# Appendix: Indices of a chiral carbon nanotube from its layer lines

## A.1 Data and task

An electron beam crosses a single-walled chiral carbon nanotube at right angles to the tube axis. The pattern consists of layer lines perpendicular to the axis. Reciprocal distances are stated without a factor $2\pi$: $Z$ is measured along the axis, and $R$ is measured from the meridian, the line through the centre parallel to the axis.

The values below were made for this exercise and rounded as data are. On the equator, $Z=0$, the first four zeros of intensity lie at $R=$ 0.66, 1.47, 2.34 and 3.15 nm⁻¹. Three further layer lines were read, each with its height and with the first zero of intensity beyond its innermost maximum.

| Line | Height $Z$ (nm⁻¹) | First zero $R$ (nm⁻¹) |
|---|---|---|
| A | 1.09 | 5.97 |
| B | 3.42 | 4.47 |
| C | 4.49 | 2.37 |

The standard errors, rounding included, are $\sigma_R=$ 0.02 nm⁻¹ for each zero and $\sigma_Z=$ 0.01 nm⁻¹ for each height, all independent. In addition, the scale of the whole pattern has a relative standard error $\eta=$ 0.5 %, common to all readings and independent of the others.

The task is to find the chiral indices, the radius, the axial repeat and the lattice constant of the tube, and the numbers of units and turns of its helix.

The model rests on these premises:

- The atoms lie on one cylinder and form a rolled honeycomb net without shear.
- Scattering is kinematic, and the Ewald sphere is replaced by a plane through the tube axis.
- All atoms have the same scattering amplitude $f$, which has no zero in the range used.
- Lines A, B and C belong to the shortest non-zero reciprocal vectors of the net.

## A.2 The amplitude of a discrete helix

Let a helix of radius $r$ have $u$ units in $t$ turns per shortest axial repeat $c$. Its units sit at

$$
\varphi_j=\frac{2\pi t j}{u},\qquad z_j=\frac{cj}{u}.
$$

The amplitude is defined as the sum of $f\exp(2\pi i\,\mathbf s\cdot\mathbf r)$, where $\mathbf s$ has cylindrical coordinates $(R,\psi,Z)$. Periodicity along the axis restricts $Z$ to $l/c$ with integer $l$. One repeat then contributes

$$
F_l=f\sum_{j=0}^{u-1}
\exp\!\left[2\pi i Rr\cos(\psi-\varphi_j)+\frac{2\pi i l j}{u}\right].
$$

The Jacobi–Anger expansion, $e^{iw\cos\theta}=\sum_n i^nJ_n(w)e^{in\theta}$, turns this into

$$
F_l=f\sum_n J_n(2\pi Rr)\,e^{in(\psi+\pi/2)}
\sum_{j=0}^{u-1}e^{2\pi i j(l-tn)/u}.
$$

The inner sum is $u$ if $l-tn$ is a multiple of $u$, and zero otherwise. This is the Cochran–Crick–Vand rule:

$$
F_l=fu\sum_{n:\;l=tn+um}J_n(2\pi Rr)\,e^{in(\psi+\pi/2)},
\qquad m\in\mathbb Z .
$$

On the meridian $R=0$, where $J_0(0)=1$ and every other $J_n(0)$ vanishes. The remaining order $n=0$ requires $l=um$. Meridional intensity therefore requires $l$ to be a multiple of $u$.

The numbers $t$ and $u$ have no common factor: a factor $d>1$ would complete a whole number of turns after $u/d$ units and so shorten the repeat. Hence the orders $n$ on one layer line differ by multiples of $u$. In the following analysis each line is represented by its order of smallest magnitude. Section A.6 checks this step against the inferred $u$.

## A.3 The rolled net

Let $\mathbf a_1$ and $\mathbf a_2$ be net vectors of length $a$, with $\mathbf a_2$ turned by 60° anticlockwise from $\mathbf a_1$ as seen from outside the tube. The net is rolled along

$$
\mathbf C=p\,\mathbf a_1+q\,\mathbf a_2,\qquad
C=|\mathbf C|=a\sqrt{M}=2\pi r,\qquad M=p^2+pq+q^2 .
$$

The labels are chosen with $p>q>0$. The mirror image, with $p$ and $q$ exchanged, is considered in Section A.6.

The vector

$$
\mathbf T=-(p+2q)\,\mathbf a_1+(2p+q)\,\mathbf a_2
$$

satisfies $\mathbf T\cdot\mathbf C=0$ and $|\mathbf T|=\sqrt3\,C$. It points along the positive axis. The shortest axial repeat is $c=\sqrt3\,C/d$, where $d$ is the greatest common divisor of $2p+q$ and $p+2q$.

A net site at $(\varphi,z)$ contributes to order $n$ with the phase factor $\exp[i(2\pi Zz-n\varphi)]$. The contributions of all sites of one sublattice add up if $n\varphi/2\pi-Zz$ is an integer for every net vector. On the unrolled net this says that the vector with circumferential component $n/C$ and axial component $-Z$ belongs to the reciprocal net. Write it as $h\mathbf b_1+k\mathbf b_2$ with $\mathbf b_i\cdot\mathbf a_j=\delta_{ij}$. Its scalar products with $\mathbf C$ and $\mathbf T$ give

$$
n=hp+kq,\qquad
Z=\frac{h(p+2q)-k(2p+q)}{\sqrt3\,C}.
$$

The second atom of the cell is displaced by $(\mathbf a_1+\mathbf a_2)/3$. It multiplies the amplitude of this order by $1+e^{-2\pi i(h+k)/3}$, whose magnitude is 2 or 1. This factor is constant along $R$ for given $n$ and $Z$ and never vanishes. It moves no zero of a line represented by one order.

The shortest reciprocal vectors are $\pm\mathbf b_1$, $\pm\mathbf b_2$ and $\pm(\mathbf b_1+\mathbf b_2)$. Those with positive $Z$ give three lines. The integer $L=\sqrt3\,CZ$ fixes their heights.

| $(h,k)$ | Order $n$ | $L$ |
|---|---|---|
| $(-1,-1)$ | $-(p+q)$ | $p-q$ |
| $(1,0)$ | $p$ | $p+2q$ |
| $(0,-1)$ | $-q$ | $2p+q$ |

For $p>q>0$ the values of $L$ increase down the table. Lines A, B and C thus have the order magnitudes $p+q$, $p$ and $q$, respectively.

## A.4 The orders and the indices

Let $j_{n,s}$ be the $s$-th positive zero of $J_n$. Since $2\pi Rr=RC$, the zeros of intensity lie at

$$
R=\kappa\,j_{n,s},\qquad \kappa=\frac1C .
$$

The amplitude $f$ has no zero in the range used and leaves these positions unchanged. The equator has $n=0$, so its four readings determine $\kappa$ before any chiral index is known. Least squares with equal errors gives

$$
\kappa_0=\frac{\sum_s j_{0,s}R_s}{\sum_s j_{0,s}^2},\qquad
\sigma_{\kappa_0}=\frac{\sigma_R}{\sqrt{\sum_s j_{0,s}^2}} .
$$

The second formula follows from $\partial\kappa_0/\partial R_s=j_{0,s}/\sum j_{0,s}^2$ by adding the squares of the independent contributions. The result is $\kappa_0=$ 0.2682 nm⁻¹ with standard error 0.0013 nm⁻¹.

The first zero on a layer line is then converted into the argument of its Bessel function, $x=R/\kappa_0$. The equatorial readings and the reading on the line are independent, so to first order

$$
\sigma_x=x\sqrt{\left(\frac{\sigma_R}{R}\right)^2+
\left(\frac{\sigma_{\kappa_0}}{\kappa_0}\right)^2}.
$$

The first zeros $j_{n,1}$ increase with $n\ge0$. It therefore suffices to compare $x$ with the closest one and its two neighbours.

| Line | $x$ | $\sigma_x$ | Closest order | $j_{n-1,1}$ | $j_{n,1}$ | $j_{n+1,1}$ |
|---|---|---|---|---|---|---|
| A | 22.26 | 0.13 | 17 | 21.09 | 22.17 | 23.26 |
| B | 16.67 | 0.11 | 12 | 15.59 | 16.70 | 17.80 |
| C | 8.837 | 0.085 | 5 | 7.588 | 8.771 | 9.936 |

Each $x$ lies within one $\sigma_x$ of the zero of its closest order. The nearer of the two neighbouring zeros is 7.7, 9.9 and 13 standard errors away for lines A, B and C. The data thus select

$$
p=12,\qquad q=5 .
$$

Line A provides a check, since its order was found separately and equals $p+q$.

The Bessel function $J_n(R/\kappa_0)$ is plotted against $R$ for the order magnitudes assigned to lines A, B and C, with $\kappa_0$ fixed at the equatorial value of 0.2682 nm⁻¹. The innermost maximum moves outward as the order increases, and each curve first crosses zero beyond it close to the reading for its line.

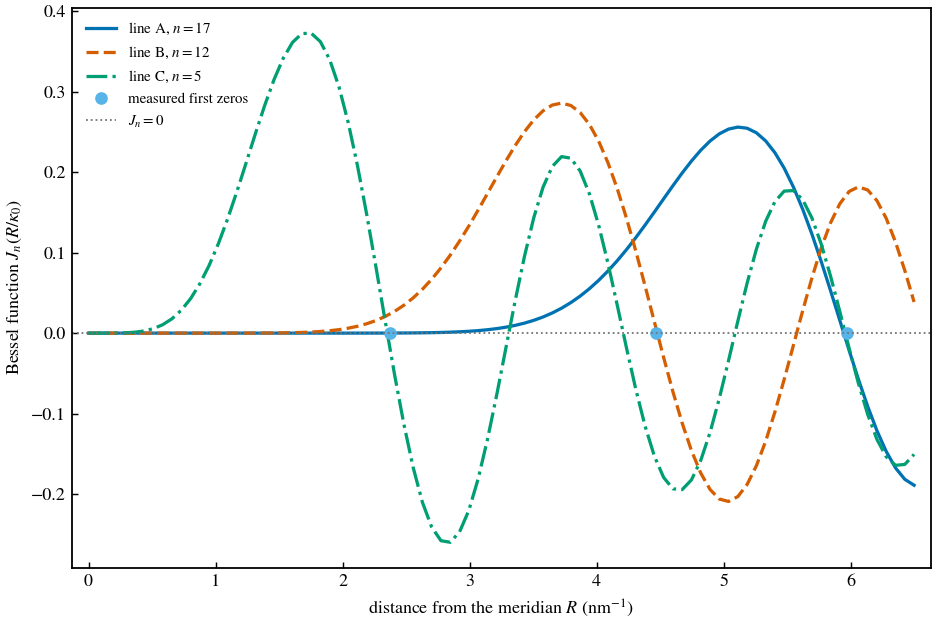

A common scale error multiplies $R$ and $\kappa_0$ by the same factor. It cancels in $x$ and cannot change the assigned orders. The independent errors enter through $\sigma_x$; once the integers are accepted, they carry no continuous error into the later steps.

The heights supply a second check. The indices predict $L=$ 7, 22 and 29 for lines A, B and C. With $\lambda=1/(\sqrt3\,C)$ for the undistorted net, the heights are $Z=\lambda L$, and least squares gives

$$
\lambda=\frac{\sum LZ}{\sum L^2},\qquad
\sigma_\lambda=\frac{\sigma_Z}{\sqrt{\sum L^2}}
=\frac{\sigma_Z}{\sqrt{6M}} .
$$

The last step uses $(p-q)^2+(p+2q)^2+(2p+q)^2=6M$. The sum of squared residuals, divided by $\sigma_Z^2$, is 1.4 for two degrees of freedom. The three heights therefore agree with the ratios set by the indices at the level of their errors.

## A.5 The lengths and their errors

With the orders known, the zeros on lines A, B and C also measure the circumference. The fit now includes all seven zeros:

$$
\kappa=\frac{\sum_i j_iR_i}{\sum_i j_i^2},\qquad
\frac{\sigma_C}{C}=\frac{\sigma_\kappa}{\kappa}
=\frac{\sigma_R}{\kappa\sqrt{\sum_i j_i^2}} .
$$

Here $j_i$ denotes the Bessel zero assigned to reading $i$. The circumference is $C=$ 3.722 nm. Its relative error from the independent readings is 0.22 %. The squared residuals divided by $\sigma_R^2$ add up to 3.8 for six degrees of freedom.

For the inferred indices, $2p+q$ and $p+2q$ have no common factor, so $d=1$. The heights give the axial repeat $c=1/\lambda=$ 6.448 nm, with a relative error of 0.17 % from the independent readings.

These two lengths test the shape of the net. A uniform axial stretch relative to the circumference is described by

$$
\varepsilon=\frac{c}{\sqrt3\,C}-1,\qquad
\sigma_\varepsilon=(1+\varepsilon)
\sqrt{\left(\frac{\sigma_\kappa}{\kappa}\right)^2+
\left(\frac{\sigma_\lambda}{\lambda}\right)^2}.
$$

The common scale cancels from $c/C$, and the readings of $R$ and $Z$ are independent. The result is $\varepsilon=$ 0.027 % with standard error 0.28 %. The magnitude of $\varepsilon$ is smaller than its error, so the data are compatible with the undistorted net.

Under that premise each length gives an estimate of the lattice constant:

$$
a_R=\frac{C}{\sqrt M},\qquad a_Z=\frac{c}{\sqrt{3M}} .
$$

The estimates are 0.2460 nm and 0.2460 nm. Their independent errors are $\sigma_{a_R}=a_R\sigma_\kappa/\kappa$ and $\sigma_{a_Z}=a_Z\sigma_\lambda/\lambda$. Weighting by the inverse variances gives

$$
a=\frac{a_R/\sigma_{a_R}^2+a_Z/\sigma_{a_Z}^2}
{1/\sigma_{a_R}^2+1/\sigma_{a_Z}^2},\qquad
\sigma_{\rm ind}=\left(\frac1{\sigma_{a_R}^2}+
\frac1{\sigma_{a_Z}^2}\right)^{-1/2}.
$$

A relative scale error $\delta$ multiplies every reciprocal distance by $1+\delta$ and every inferred length by $1/(1+\delta)$. To first order it changes $a$ by $-a\delta$. This contribution is common to $a_R$ and $a_Z$ and is not reduced by averaging. It is therefore added after the mean has been formed:

$$
\sigma_a^2=\sigma_{\rm ind}^2+(a\eta)^2 .
$$

The independent part is 3.4 × 10⁻⁴ nm and the scale part is 0.0012 nm. The scale contributes the larger part of the error.

The radius and repeat of the undistorted tube follow from the combined lattice constant,

$$
r=\frac{a\sqrt M}{2\pi},\qquad c=a\sqrt{3M},
$$

and have the same relative error as $a$. Their errors are fully correlated, because both lengths are fixed multiples of $a$.

## A.6 The helix numbers

A net vector $i\mathbf a_1+j\mathbf a_2$ rises along the axis by $(pj-qi)A/C$, where $A=\sqrt3a^2/2$ is the area of a cell. Since $p$ and $q$ have no common factor, integers $i$ and $j$ with $pj-qi=1$ exist. Two net vectors of equal rise differ by a multiple of $\mathbf C$, which closes on the tube. One site of a given sublattice thus lies at each successive height, and all its sites form one discrete helix. The second sublattice forms an equal helix, displaced from the first.

The number of units per repeat is the area of the unrolled repeat divided by the area of a cell:

$$
u=\frac{cC}{A}=\frac{2M}{d}=2M .
$$

This gives $u=$ 458. Projection of the generating vector on $\mathbf C$ gives the turn per unit,

$$
\frac tu=\frac{i(2p+q)+j(p+2q)}{2M}\pmod 1 .
$$

The choice $i=-5$, $j=-2$ satisfies $pj-qi=1$. Reduction to the range between 0 and $u$ gives $t=$ 269. Adding $u$ to $t$ adds a whole turn per unit and leaves the sites unchanged.

The layer-line numbers are $l=L$, because $d=1$. Lines A, B and C have the signed orders $-17$, $12$ and $-5$. They satisfy $l=tn+um$ with $m=10$, $-7$ and $3$, respectively.

The representation of each line by one order can now be checked. On the equator and on the three lines, every omitted order has magnitude at least $N=u-17$. For $n\ge0$ and positive $x$,

$$
|J_{\pm n}(x)|\le\frac{(x/2)^n}{n!}.
$$

At the arguments used, the bounds for successive omitted orders on either side fall by more than a factor of two. The sum of all omitted magnitudes is hence below $4(x/2)^N/N!$. At the largest argument, that of line A, the decimal logarithm of this bound is −514. The inferred helix therefore supports the one-order analysis of the zeros.

Reflection in a plane containing the axis changes $t$ to $-t$ and $n$ to $-n$. Since $|J_{-n}|=|J_n|$, the heights and zeros used here are unchanged. They leave two mirror-image solutions: $t=$ 269, and its mirror image with $t=$ 189 after reduction by $u$. The data determine the magnitudes of the indices, but not the hand of the tube.

## A.7 Inferred tube

The errors in this table include the common scale error.

| Quantity | Value | Standard error |
|---|---|---|
| Indices $(p,q)$, up to reflection | (12, 5) | discrete assignment |
| Lattice constant $a$ (nm) | 0.2460 | 0.0013 |
| Radius $r$ (nm) | 0.5925 | 0.0031 |
| Axial repeat $c$ (nm) | 6.448 | 0.033 |
| Units per repeat $u$ | 458 | fixed by the indices |
| Turns per repeat $t$, for $p>q$ | 269 | fixed by the indices |

The rise per unit is $c/u=$ 0.0141 nm. The first layer line off the equator that has meridional intensity is $l=u$, at height $Z=u/c=$ 71.0 nm⁻¹. The factor from the second sublattice does not remove it, because that factor never vanishes.